\section*{Optimum binding strength of an adsorbed arsine source}

\textbf{Student:} An arsine source on microporous carbon is filled to 650 torr and drawn down to 10 torr. Why not choose the carbon that binds arsine most tightly? For the same number of sites, it holds the most gas.

\textbf{Lecturer:} It also gives back the smallest fraction of what it holds. Take a Langmuir model of the carbon: identical, independent sites, one molecule per site, equilibrium at both ends of the cycle, and one temperature throughout. The loading, in moles per mass of carbon, is
\begin{equation}
q(P)=q_m\frac{KP}{1+KP},
\label{eq:langmuir}
\end{equation}
where $q_m$ is the loading with every site filled and $K$, an inverse pressure, measures binding strength. Count adsorbed gas and leave out the free gas in the vessel. With fill pressure $P_1$ and end pressure $P_2<P_1$, the deliverable capacity $D=q(P_1)-q(P_2)$ is
\begin{equation}
\frac{D}{q_m}=1-\frac{1}{1+KP_1}-\frac{KP_2}{1+KP_2}
=\frac{K(P_1-P_2)}{(1+KP_1)(1+KP_2)} .
\label{eq:losses}
\end{equation}
The first loss is the sites left empty at fill. The second is the heel, the gas still bound at the end. Raising $K$ shrinks the first and grows the second, and as $K\to\infty$ the heel takes everything.

\subsection*{What dimensions decide}

\textbf{Student:} Then dimensional analysis should settle it. $K$ is an inverse pressure, so the best $K$ is one over a pressure.

\textbf{Lecturer:} Over which pressure? There are five quantities, $D$, $q_m$, $K$, $P_1$ and $P_2$, and two independent dimensions, loading and pressure. That leaves three groups:
\begin{equation}
\Delta=\frac{D}{q_m},\qquad x=K\sqrt{P_1P_2},\qquad r=\frac{P_1}{P_2}.
\end{equation}
Dimensions give $\Delta=f(x,r)$, so the best $K$ is $g(r)/\sqrt{P_1P_2}$ with $g$ unknown. The isotherm supplies $g$. Put $s=\sqrt r$, so that $KP_1=xs$ and $KP_2=x/s$, and divide top and bottom of (\ref{eq:losses}) by $x$:
\begin{equation}
\Delta=\frac{s-1/s}{x+1/x+s+1/s}.
\label{eq:scaled}
\end{equation}
At fixed $r$, $x$ enters through $x+1/x$, which has its minimum, 2, at $x=1$. Hence $g=1$ for every $r$, and
\begin{equation}
K^*=\frac{1}{\sqrt{P_1P_2}},\qquad
\Delta^*=\frac{s-1/s}{2+s+1/s}=\frac{\sqrt r-1}{\sqrt r+1}.
\label{eq:opt}
\end{equation}

\textbf{Student:} I would have guessed $K=1/P_1$, half full at the fill pressure.

\textbf{Lecturer:} That is $x=1/s$. Someone else may guess $K=1/P_2$, which is $x=s$. Equation (\ref{eq:scaled}) is unchanged by $x\to1/x$, so both guesses deliver the same amount, $\Delta=(r-1)/[2(r+1)]$. Here $r=$ 65, and each guess gives 0.485, against 0.779 at the optimum.

\subsection*{Weak and strong binding}

\textbf{Student:} What does the curve look like away from the peak?

\textbf{Lecturer:} Expand (\ref{eq:losses}) in $K$ for weak binding, $K(P_1+P_2)\ll1$:
\begin{equation}
\Delta= K(P_1-P_2)\left[1-K(P_1+P_2)+\dots\right].
\label{eq:weak}
\end{equation}
For strong binding, $KP_1$ and $KP_2$ both large, expand in $1/K$:
\begin{equation}
\Delta=\frac1K\left(\frac1{P_2}-\frac1{P_1}\right)
\left[1-\frac1K\left(\frac1{P_1}+\frac1{P_2}\right)+\dots\right].
\label{eq:strong}
\end{equation}
Capacity rises as $K$ and later falls as $1/K$. Between the two, at fixed $x$ and large $r$, (\ref{eq:scaled}) gives
\begin{equation}
\Delta=1-\frac{x+1/x}{\sqrt r}+O(1/r),
\end{equation}
a plateau under the ceiling $\Delta=1$.

\textbf{Student:} So where are the crossovers?

\textbf{Lecturer:} Define them as the points where the leading terms of (\ref{eq:weak}) and (\ref{eq:strong}) reach the ceiling:
\begin{equation}
K_{-}=\frac{1}{P_1-P_2},\qquad K_{+}=\frac1{P_2}-\frac1{P_1}.
\label{eq:cross}
\end{equation}
Their product is $1/(P_1P_2)$, so $K^*$ is their geometric mean. For our cycle $K_-=$ 0.00156 torr$^{-1}$, $K^*=$ 0.0124 torr$^{-1}$ and $K_+=$ 0.0985 torr$^{-1}$.

The plot below shows $\Delta$ against $K$ with the pressures held at 650 torr and 10 torr, together with the two leading terms, each cut off at the ceiling. The full curve follows the leading terms at the far ends, rounds off the corners at $K_-$ and $K_+$, and peaks at $K^*$ with $\Delta=$ 0.779, still short of the ceiling.

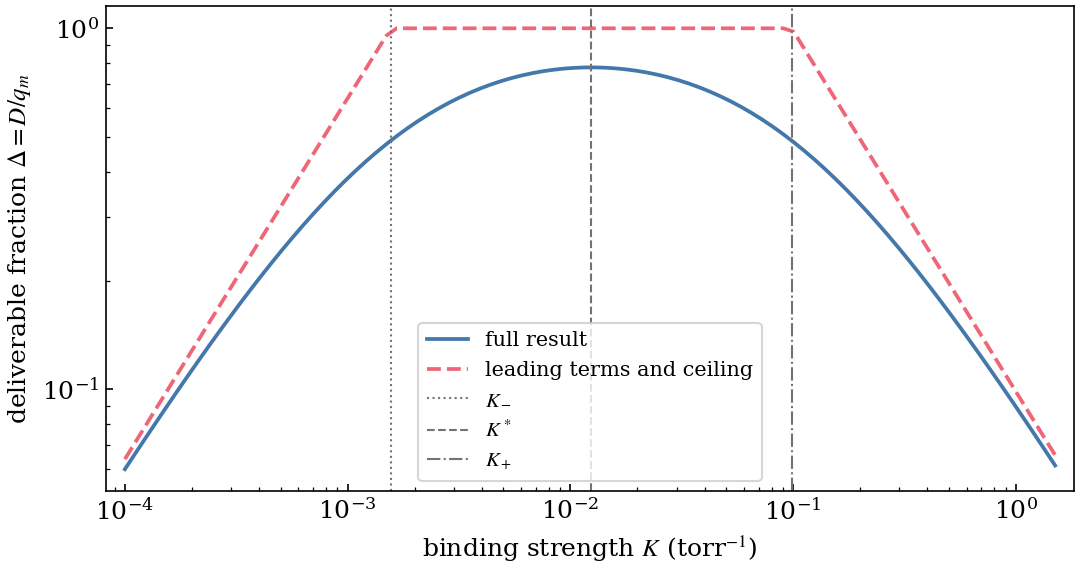

\textbf{Student:} Does a plateau need a minimum pressure ratio?

\textbf{Lecturer:} With this definition, yes. $K_-<K_+$ requires $s-1/s>1$, hence $s>(1+\sqrt5)/2$ and $r>(3+\sqrt5)/2$. Below that ratio the rising and falling lines meet under the ceiling, and the curve has a peak with no plateau.

\subsection*{Narrow and wide cycles}

\textbf{Student:} Suppose I can tune $K$ to each cycle. How does the best capacity scale with $r$?

\textbf{Lecturer:} Write $\ell=\ln r$. Then (\ref{eq:opt}) becomes $\Delta^*=\tanh(\ell/4)$, and its limits are
\begin{equation}
\Delta^*=\frac{\ell}{4}-\frac13\left(\frac{\ell}{4}\right)^3+\dots\quad(r\to1),
\qquad
\Delta^*=1-\frac{2}{\sqrt r}+\frac2r-\dots\quad(r\to\infty).
\label{eq:rlimits}
\end{equation}
The narrow-cycle line $\ell/4$ reaches the ceiling at $r=e^4$, which is 54.6. Our ratio lies above that crossover, on the wide side.

\begin{center}
\begin{tabular}{ll}
Form of $\Delta^*$ & Value at the given pressures\\ \hline
$\ell/4$ & 1.04\\
$\ell/4-(\ell/4)^3/3$ & 0.665\\
$1-2/\sqrt r$ & 0.752\\
$1-2/\sqrt r+2/r$ & 0.783\\
$(\sqrt r-1)/(\sqrt r+1)$ & 0.779
\end{tabular}
\end{center}

\textbf{Student:} The correction falls as $1/\sqrt r$. I expected $1/r$.

\textbf{Lecturer:} At $K^*$ the two losses in (\ref{eq:losses}) are equal, each $1/(1+\sqrt r)$. So the heel divided by the filled loading is
\begin{equation}
\frac{q(P_2)}{q(P_1)}=\frac{1/(1+s)}{s/(1+s)}=\frac1{\sqrt r}.
\end{equation}
For our source that fraction is 0.124. A vessel returned at the end pressure still holds that share of its adsorbed arsine, and has to be handled as a vessel containing arsine.

\subsection*{One pressure at a time}

\textbf{Student:} In practice I have one carbon. $K$ stays put and I change a pressure.

\textbf{Lecturer:} Then use (\ref{eq:losses}) with $K$ fixed. For the fill pressure, with $\delta=P_1-P_2$,
\begin{equation}
\Delta=\frac{K\delta}{(1+KP_2)^2}\left[1-\frac{K\delta}{1+KP_2}+\dots\right]\ (\delta\to0),
\qquad
\Delta=\frac1{1+KP_2}-\frac1{KP_1}+\dots\ (P_1\to\infty).
\end{equation}
The leading terms meet at $K\delta=1+KP_2$, that is, at $P_1=2P_2+1/K$. For the end pressure,
\begin{equation}
\Delta=\frac{KP_1}{1+KP_1}-KP_2+\dots\ (P_2\to0),
\qquad
\Delta=\frac{K\delta}{(1+KP_1)^2}\left[1+\frac{K\delta}{1+KP_1}+\dots\right]\ (P_2\to P_1).
\end{equation}
Mark the crossover where the linear heel $KP_2$ would use up the whole filled coverage, at $P_2=P_1/(1+KP_1)$. With $K$ held at the $K^*$ of our cycle, the fill-pressure crossover is at 101 torr and the end-pressure crossover at 71.7 torr. The given fill pressure lies above the first and the given end pressure below the second. As for $q_m$, it multiplies $D$ and has no crossover.

\textbf{Student:} Then I would double the fill pressure. It's the same factor of two in $r$ as halving the end pressure.

\textbf{Lecturer:} For a re-tuned carbon the capacity is indeed the same. The safety is not. Let the ambient be one standard atmosphere, 760 torr. At 650 torr the vessel is below ambient, so the pressure difference across a leak drives air inward. At twice that pressure it is above ambient and drives arsine outward. Halve the end pressure instead, and the re-tuned optimum rises from 0.779 to 0.839.

\textbf{Student:} And if I keep the old carbon?

\textbf{Lecturer:} You get 0.831. Put $u=\ln(K/K^*)$, so $x+1/x=2\cosh u$, and expand (\ref{eq:scaled}) about the peak:
\begin{equation}
\frac{\Delta}{\Delta^*}=1-\frac{\sqrt r}{(1+\sqrt r)^2}\,u^2+\dots
\label{eq:curv}
\end{equation}
Halving $P_2$ raises $K^*$ by $\sqrt2$, so the old carbon sits at $u=-\frac12\ln2$, and the loss is second order in $u$.

\subsection*{Binding energy and temperature}

\textbf{Student:} Suppose a supplier quotes me an energy, not a $K$.

\textbf{Lecturer:} Write $K=K_0e^{E/RT}$, with $E>0$ the molar binding energy and $K_0$ a prefactor that does not depend on $E$. Then
\begin{equation}
E^*=RT\ln\frac{1}{K_0\sqrt{P_1P_2}} .
\label{eq:energy}
\end{equation}
At 295 K and an assumed $K_0$ of 10⁻⁷ torr$^{-1}$, the model's optimum is 28.8 kJ/mol. With an assumed $q_m$ of 5 mol/kg it delivers 3.90 mol/kg and keeps a heel of 0.552 mol/kg. These three results belong to the model; $K^*$ and $\Delta^*$ need neither assumed value.

\textbf{Student:} How far off may the energy be?

\textbf{Lecturer:} Ask for half the peak capacity. From (\ref{eq:scaled}) the denominator must double:
\begin{equation}
x_h+\frac1{x_h}=4+\sqrt r+\frac1{\sqrt r}.
\label{eq:half}
\end{equation}
The larger root tends to $3+2\sqrt2$ as $r\to1$ and to $\sqrt r+4$ as $r\to\infty$; the smaller root is its reciprocal. For our cycle $x_h=$ 12.1, so $E$ may miss $E^*$ by $RT\ln x_h=$ 6.12 kJ/mol in either direction before half the capacity is gone. This tolerance does not involve $K_0$.

\textbf{Student:} And the temperature of the gas cabinet?

\textbf{Lecturer:} Let $q_m$, $K_0$ and $E$ be independent of temperature, and compare cycles that are each isothermal. Temperature then acts through $K$. When $T$ is low enough that $KP_2\gg1$, insert $1/K=e^{-E/RT}/K_0$ in (\ref{eq:strong}): the capacity freezes out exponentially. For $RT\gg E$, $K=K_0(1+E/RT+\dots)$, and since $K_0P_1\ll1$ in our model, (\ref{eq:weak}) applies. The crossovers follow from $K=K_\pm$:
\begin{equation}
T_\pm=\frac{E}{R\ln(K_\pm/K_0)} .
\end{equation}
For the model carbon with $E=E^*$ they are $T_+=$ 251 K on the cold side and $T_-=$ 358 K on the warm side.

\textbf{Student:} So the tightest carbon loses because it keeps the gas, and the loosest because it never takes it up.

\textbf{Lecturer:} And the balance point is $K^*=1/\sqrt{P_1P_2}$, where the empty sites at fill equal the occupied sites at the end.